\section*{Premises}

I want the weight with which a localised centre at temperature $T$ emits or absorbs a photon while the lattice gains a net number $p$ of vibrational quanta. I work from five premises.

\begin{enumerate}
\item The centre has two non-degenerate electronic levels, $g$ and $e$. Its states are adiabatic products of an electronic and a vibrational wave function.
\item One normal coordinate $Q$, with effective mass $M$ and momentum $P$, couples to the transition. Both adiabatic potentials are harmonic with the same angular frequency $\omega$. Their minima lie at $Q=0$ for $g$ and at $Q=\Delta$ for $e$, and differ in energy by $E_0>0$.
\item The electronic transition dipole does not depend on $Q$ (Condon approximation).
\item Before the transition the vibration is in thermal equilibrium at $T>0$ in the potential of the initial electronic level.
\item The coupling to light is of electric-dipole type and is treated in first order by the golden rule. The vibronic levels are given no width.
\end{enumerate}

I count $p$ as the final minus the initial vibrational quantum number, in emission and in absorption alike. Positive $p$ thus means net creation of phonons.

\section*{The displaced oscillator}

By premise 2 the vibrational Hamiltonians are
\begin{equation}
H_g=\frac{P^2}{2M}+\frac12M\omega^2Q^2,\qquad
H_e=E_0+\frac{P^2}{2M}+\frac12M\omega^2(Q-\Delta)^2 .
\end{equation}
I introduce ladder operators with $[a,a^\dagger]=1$ by $Q=\sqrt{\hbar/2M\omega}\,(a+a^\dagger)$ and $P=i\sqrt{M\hbar\omega/2}\,(a^\dagger-a)$. The number operator $N=a^\dagger a$ has eigenstates $|m\rangle$. With the real number $\lambda=\Delta\sqrt{M\omega/2\hbar}$, replacing $a$ by $a-\lambda$ turns $Q$ into $Q-\Delta$ and leaves $P$ unchanged. Hence
\begin{equation}
H_g=\hbar\omega\left(N+\tfrac12\right),\qquad
H_e=E_0+\hbar\omega\left[(a^\dagger-\lambda)(a-\lambda)+\tfrac12\right].
\label{eq:ham}
\end{equation}
I define the Huang--Rhys factor as
\begin{equation}
S=\lambda^2=\frac{M\omega\Delta^2}{2\hbar},
\end{equation}
so that $S\hbar\omega=\tfrac12M\omega^2\Delta^2$ is the elastic energy stored by the displacement $\Delta$.

To connect the two sets of eigenstates I use the unitary displacement operator
\begin{equation}
D(\alpha)=\exp(\alpha a^\dagger-\alpha^*a),\qquad D^\dagger(\alpha)=D(-\alpha).
\end{equation}
If $[X,Y]$ is a number, the Baker--Campbell--Hausdorff formulas reduce to $e^XYe^{-X}=Y+[X,Y]$ and $e^Xe^Y=e^{X+Y}e^{[X,Y]/2}$. The commutators I need are $[\alpha a^\dagger-\alpha^*a,\,a]=-\alpha$, then $[\alpha a^\dagger-\alpha^*a,\,\beta a^\dagger-\beta^*a]=\alpha\beta^*-\alpha^*\beta$, and finally $[\alpha a^\dagger,-\alpha^*a]=|\alpha|^2$. They give, in this order,
\begin{align}
D(\alpha)\,a\,D^\dagger(\alpha)&=a-\alpha, \label{eq:shift}\\
D(\alpha)D(\beta)&=e^{(\alpha\beta^*-\alpha^*\beta)/2}\,D(\alpha+\beta), \label{eq:prod}\\
D(\alpha)&=e^{-|\alpha|^2/2}\,e^{\alpha a^\dagger}e^{-\alpha^*a}. \label{eq:normal}
\end{align}
Equations \eqref{eq:ham} and \eqref{eq:shift} show that $H_e=E_0+D(\lambda)H_gD^\dagger(\lambda)$. The vibrational eigenstates of level $e$ are therefore $D(\lambda)|m\rangle$, with energies $E_0+\hbar\omega(m+\tfrac12)$.

\section*{Definition of the weights}

In emission the centre goes from vibrational state $m$ of level $e$ to vibrational state $l=m+p$ of level $g$. The zero-point energies cancel, and the photon carries
\begin{equation}
E_p=E_0-p\hbar\omega .
\label{eq:Ep}
\end{equation}
By premises 1 and 3 the dipole matrix element is a constant electronic factor times a vibrational overlap. The golden rule then makes the strength of the transition proportional to the Franck--Condon factor
\begin{equation}
F_{lm}=|\langle l|D(\lambda)|m\rangle|^2 .
\end{equation}
Premise 4 gives the initial populations $\rho_m$ and their mean quantum number, the Bose factor $n$:
\begin{equation}
\rho_m=(1-x)x^m,\qquad x=e^{-\hbar\omega/k_BT},\qquad
n=\frac{x}{1-x},\qquad \frac{n}{n+1}=x .
\label{eq:bose}
\end{equation}
All transitions with the same $p$ have the same photon energy, so I collect them into one weight,
\begin{equation}
W_p=\sum_{m\ge\max(0,-p)}\rho_m\,F_{m+p,\,m}.
\label{eq:def}
\end{equation}

\section*{The generating function}

I evaluate all the sums \eqref{eq:def} at once through the Fourier series $G(\theta)=\sum_pW_pe^{ip\theta}$, with $\theta$ real. Its terms are bounded in modulus by the non-negative $W_p$, whose sum is finite by completeness, so I may reorder it:
\begin{align}
G(\theta)&=\sum_{m,l}\rho_m\,e^{i(l-m)\theta}\,
\langle m|D^\dagger(\lambda)|l\rangle\langle l|D(\lambda)|m\rangle \nonumber\\
&=\sum_m\rho_m\,\langle m|D(-\lambda)\,e^{i\theta N}D(\lambda)\,e^{-i\theta N}|m\rangle .
\end{align}
In the second line I used $\sum_le^{il\theta}|l\rangle\langle l|=e^{i\theta N}$ and $e^{-im\theta}|m\rangle=e^{-i\theta N}|m\rangle$.

Since $a^\dagger$ raises $N$ by one, $e^{i\theta N}a^\dagger e^{-i\theta N}=e^{i\theta}a^\dagger$. Together with its adjoint this gives $e^{i\theta N}D(\lambda)e^{-i\theta N}=D(\lambda e^{i\theta})$. I now apply \eqref{eq:prod} with $\alpha=-\lambda$ and $\beta=\lambda e^{i\theta}$. The exponent of the prefactor is $S(e^{i\theta}-e^{-i\theta})/2=iS\sin\theta$, and so
\begin{equation}
G(\theta)=e^{iS\sin\theta}\sum_m\rho_m\langle m|D(\gamma)|m\rangle,\qquad
\gamma=\lambda(e^{i\theta}-1),\qquad |\gamma|^2=2S(1-\cos\theta).
\label{eq:Gavg}
\end{equation}

What remains is the thermal average of one displacement operator. I expand both exponentials in \eqref{eq:normal}. A diagonal element vanishes unless the powers of $a^\dagger$ and $a$ are equal, and $\langle m|a^{\dagger k}a^k|m\rangle=m!/(m-k)!$ for $k\le m$ and zero otherwise. Thus
\begin{equation}
\langle m|D(\gamma)|m\rangle=e^{-|\gamma|^2/2}\sum_{k=0}^{m}
\frac{(-|\gamma|^2)^k}{(k!)^2}\,\frac{m!}{(m-k)!}.
\label{eq:diag}
\end{equation}
The average of the last factor follows from differentiating the geometric series $k$ times:
\begin{equation}
\sum_{m\ge k}\rho_m\frac{m!}{(m-k)!}
=(1-x)\,x^k\frac{d^k}{dx^k}\frac{1}{1-x}
=\frac{k!\,x^k}{(1-x)^k}=k!\,n^k .
\label{eq:fact}
\end{equation}
The same formula shows that the moduli of the terms of the double series over $m$ and $k$ add up to the finite value $e^{|\gamma|^2(n-1/2)}$. I may therefore exchange the two sums, and obtain
\begin{equation}
\sum_m\rho_m\langle m|D(\gamma)|m\rangle
=e^{-|\gamma|^2/2}\sum_{k=0}^\infty\frac{(-n|\gamma|^2)^k}{k!}
=e^{-|\gamma|^2(n+1/2)} .
\end{equation}
Inserting this in \eqref{eq:Gavg} gives
\begin{equation}
\ln G(\theta)=iS\sin\theta-S(2n+1)(1-\cos\theta).
\label{eq:lnG}
\end{equation}
Writing the sine and cosine as exponentials, I arrive at
\begin{equation}
G(\theta)=\exp\!\left[-(A+B)+Ae^{i\theta}+Be^{-i\theta}\right],\qquad
A=S(n+1),\qquad B=Sn .
\label{eq:G}
\end{equation}

\section*{Extracting the line weights}

I expand the two $\theta$-dependent exponentials of \eqref{eq:G} in their absolutely convergent power series:
\begin{equation}
G(\theta)=e^{-(A+B)}\sum_{j,k\ge0}\frac{A^jB^k}{j!\,k!}\,e^{i(j-k)\theta}.
\end{equation}
So $p$ is distributed as the difference $j-k$ of two independent Poisson variables with means $A$ and $B$. Fourier coefficients are unique, and for $p\ge0$ the terms with $j=k+p$ give
\begin{equation}
W_p=e^{-(A+B)}\sum_{k=0}^\infty\frac{A^{k+p}B^k}{(k+p)!\,k!}
=e^{-(A+B)}\left(\frac AB\right)^{p/2}
\sum_{k=0}^\infty\frac{(\sqrt{AB})^{2k+p}}{k!\,(k+p)!}.
\label{eq:series}
\end{equation}
The last sum is the series of the modified Bessel function,
\begin{equation}
I_p(z)=\sum_{k=0}^\infty\frac{(z/2)^{2k+p}}{k!\,(k+p)!},\qquad
z=2\sqrt{AB}=2S\sqrt{n(n+1)} .
\end{equation}
For $p<0$ I put $k=j+|p|$ instead. This exchanges $A$ and $B$ and yields $e^{-(A+B)}(B/A)^{|p|/2}I_{|p|}(z)$. Because $I_{-p}=I_p$ for integer order, one formula covers both signs:
\begin{equation}
\boxed{\,W_p=e^{-S(2n+1)}\left(\frac{n+1}{n}\right)^{p/2}
I_p\!\left(2S\sqrt{n(n+1)}\right)\,}
\label{eq:result}
\end{equation}
It holds for every integer $p$, every $S>0$ and every $T>0$ under premises 1 to 5. The emission line-shape function, which I define without the photon-energy factors of the rate, is
\begin{equation}
L_{\rm em}(E)=\sum_{p=-\infty}^{\infty}W_p\,\delta(E-E_0+p\hbar\omega).
\label{eq:Lem}
\end{equation}

\section*{Consequences}

\paragraph{Normalisation and detailed balance.}
Setting $\theta=0$ in \eqref{eq:lnG} gives $G(0)=1$. In the ratio $W_{-p}/W_p$ from \eqref{eq:result} the exponential and the Bessel function cancel, leaving $[n/(n+1)]^p=x^p$ by \eqref{eq:bose}. Hence
\begin{equation}
\sum_pW_p=1,\qquad W_{-p}=W_p\,e^{-p\hbar\omega/k_BT}.
\label{eq:balance}
\end{equation}
Temperature moves weight between the lines and leaves the area of $L_{\rm em}$ unchanged.

\paragraph{Absorption.}
Here the initial state is $|m\rangle$ and the final state is $D(\lambda)|l\rangle$, so the overlap is $\langle l|D(-\lambda)|m\rangle$. The parity operator $(-1)^N$ reverses the signs of $a$ and $a^\dagger$, which gives $\langle l|D(-\lambda)|m\rangle=(-1)^{l+m}\langle l|D(\lambda)|m\rangle$. The Franck--Condon factors are therefore the same as in emission, and so are the populations, because the frequencies are equal. The photon must now supply the phonon energy:
\begin{equation}
L_{\rm abs}(E)=\sum_pW_p\,\delta(E-E_0-p\hbar\omega)=L_{\rm em}(2E_0-E).
\end{equation}
The two functions are mirror images about $E_0$. A line at $E=E_0+p\hbar\omega$ has weight $W_p$ in absorption and $W_{-p}$ in emission, so \eqref{eq:balance} also implies
\begin{equation}
L_{\rm em}(E)=e^{-(E-E_0)/k_BT}\,L_{\rm abs}(E).
\end{equation}

\paragraph{Position and width.}
The cumulants of $p$ are the derivatives of $\ln G$ with respect to $i\theta$ at $\theta=0$. From \eqref{eq:G},
\begin{equation}
\kappa_r=A+(-1)^rB=
\begin{cases}S,& r\ \text{odd},\\ S(2n+1),& r\ \text{even}.\end{cases}
\end{equation}
The first cumulant is the mean and the second is the variance. With \eqref{eq:Ep} and $2n+1=\coth(\hbar\omega/2k_BT)$, the centroid and variance of $L_{\rm em}$ are
\begin{equation}
\bar E=E_0-S\hbar\omega,\qquad
\sigma^2=S(\hbar\omega)^2\coth\frac{\hbar\omega}{2k_BT}.
\label{eq:moments}
\end{equation}
The absorption centroid lies at $E_0+S\hbar\omega$, so the Stokes shift between the centroids is $2S\hbar\omega$ at any temperature. The variance tends to $S(\hbar\omega)^2$ as $T\to0$ and is asymptotic to $2S\hbar\omega\,k_BT$ as $T\to\infty$. Since $E_p$ falls as $p$ rises, the skewness of the emission function is $-\kappa_3/\kappa_2^{3/2}=-S^{-1/2}(2n+1)^{-3/2}$.

\paragraph{Gaussian limit.}
I put $s^2=S(2n+1)$ and consider the scaled variable $(p-S)/s$. By \eqref{eq:lnG} the logarithm of its characteristic function, with argument $t$, is
\begin{equation}
s^2\left[\cos\frac ts-1\right]+iS\left[\sin\frac ts-\frac ts\right].
\end{equation}
As $s\to\infty$ the first term tends to $-t^2/2$. The modulus of the second is at most $S|t|^3/6s^3\le|t|^3/6s$, which tends to zero. By L\'evy's continuity theorem the scaled distribution converges to a Gaussian. In energy this Gaussian has the full width at half maximum $\sqrt{8\ln2}\,\sigma$.

\paragraph{Low temperature.}
As $T\to0$, $A\to S$ and $B\to0$. In the first form of \eqref{eq:series} the terms with $k\ge1$ vanish, and \eqref{eq:balance} removes the lines with $p<0$. What is left is the Poisson distribution
\begin{equation}
W_p\to e^{-S}\frac{S^p}{p!},\qquad p\ge0 .
\label{eq:poisson}
\end{equation}
For the line at $E_0$ I keep the first order in $n$. With $I_0(z)=1+S^2n+O(n^2)$ and $e^{-2Sn}=1-2Sn+O(n^2)$,
\begin{equation}
W_0=e^{-S(2n+1)}I_0(z)=e^{-S}\left[1+S(S-2)\,n+O(n^2)\right].
\label{eq:W0}
\end{equation}
This line collects all transitions $m\to m$, which coincide in energy by premise 2. On warming from $T=0$ its weight initially falls if $S<2$ and rises if $S>2$.

\paragraph{Emitted photons.}
I add the premise that the host is transparent, with a refractive index and a local-field factor that are constant over the band. The spontaneous electric-dipole rate of a line is then proportional to $E_p^3W_p$, and a line needs $E_p>0$ to radiate. The fraction of photons in line $p$ and the mean photon energy are
\begin{equation}
f_p=\frac{E_p^3W_p}{\sum_{q:\,E_q>0}E_q^3W_q},\qquad
\bar E_{\rm ph}=\sum_{p:\,E_p>0}E_pf_p .
\label{eq:photons}
\end{equation}

\section*{Illustration: a model of Ti$^{3+}$ emission in Al$_2$O$_3$}

I represent the Ti$^{3+}$ centre at $T=300$~K by a model that obeys the premises above. I assume $E_0=2.0$~eV and $S=10$. For the scale of the phonon energy I take the compiled Debye temperature of Al$_2$O$_3$, $\Theta_D=1047$~K (listed by Wikipedia), and assume that the coupled mode has $\hbar\omega=0.4\,k_B\Theta_D$. Since they rest on these three assumed parameters, the following results belong to the model and not to the material.

The phonon energy is $\hbar\omega=36.1$~meV, against $k_BT=25.9$~meV. This gives
\begin{equation}
x=0.248,\qquad n=0.329,\qquad S(2n+1)=16.6,\qquad z=13.2.
\end{equation}
The table lists selected lines, evaluated from \eqref{eq:Ep}, \eqref{eq:result}, \eqref{eq:poisson} and \eqref{eq:photons}.

\begin{center}
\begin{tabular}{rcccc}
\hline
$p$ & $E_p$ (eV) & $W_p$ at $300$ K & $W_p$ for $T\to0$ & $f_p$ at $300$ K\\
\hline
$-2$ & $2.072$ & $8.18 \times 10^{-4}$ & $0$ & $0.00161$\\
$0$ & $2.000$ & $0.00387$ & $4.54 \times 10^{-5}$ & $0.00686$\\
$2$ & $1.928$ & $0.0134$ & $0.00227$ & $0.0212$\\
$6$ & $1.783$ & $0.0635$ & $0.0631$ & $0.0799$\\
$10$ & $1.639$ & $0.0983$ & $0.125$ & $0.0959$\\
$14$ & $1.495$ & $0.0575$ & $0.0521$ & $0.0425$\\
$18$ & $1.350$ & $0.0146$ & $0.00709$ & $0.00799$\\
\hline
\end{tabular}
\end{center}

The ratio $W_{-2}/W_2=0.0613$ equals $x^2$, as \eqref{eq:balance} requires. The lines above $E_0$, which draw energy from the thermal vibration, carry a combined weight of $0.00320$. The line at $E_0$ is $85.2$ times as strong as at $T=0$: in \eqref{eq:W0} the growth of the Bessel factor outweighs the fall of the exponential.

From \eqref{eq:moments} the centroid is $\bar E=1.639$~eV, which corresponds to a vacuum wavelength of $756$~nm, and the Stokes shift is $0.722$~eV. The standard deviation grows from $114$~meV at $T=0$ to $147$~meV at room temperature. There a Gaussian of the same variance has a full width at half maximum of $346$~meV, and the skewness of the emission function is $-0.148$. The factor $E_p^3$ favours the lines of higher energy and puts the mean photon energy at $\bar E_{\rm ph}=1.678$~eV, which is $38.4$~meV above the centroid of the line-shape function.

I compare the exact weights $W_p$ at $T=300$~K and for $T\to0$ (points) with Gaussians of the same mean and variance (curves), for $S=10$ and $\hbar\omega=36.1$~meV. Warming leaves the mean at $p=S$ but lowers and broadens the distribution, whose variance grows from $10$ to $16.6$. The exact weights have a longer tail towards large $p$, that is towards low photon energy, and this asymmetry is weaker at room temperature, where the Gaussian follows them more closely.

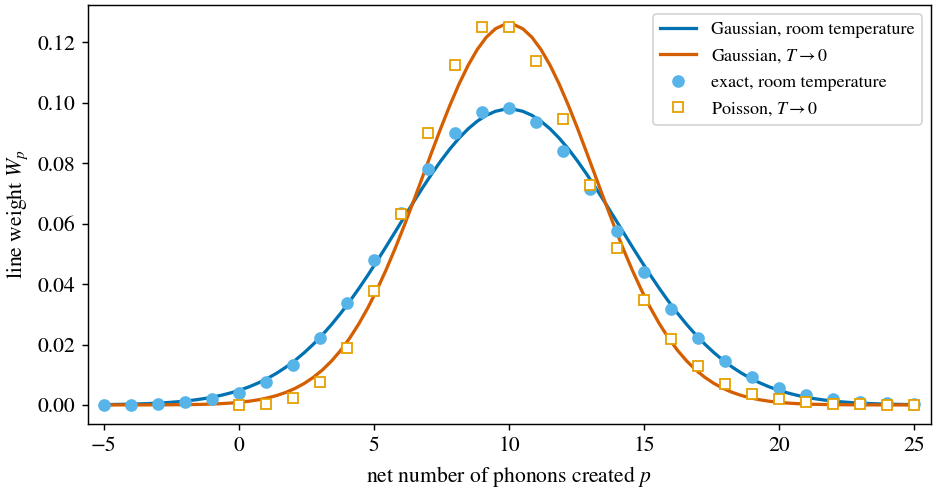

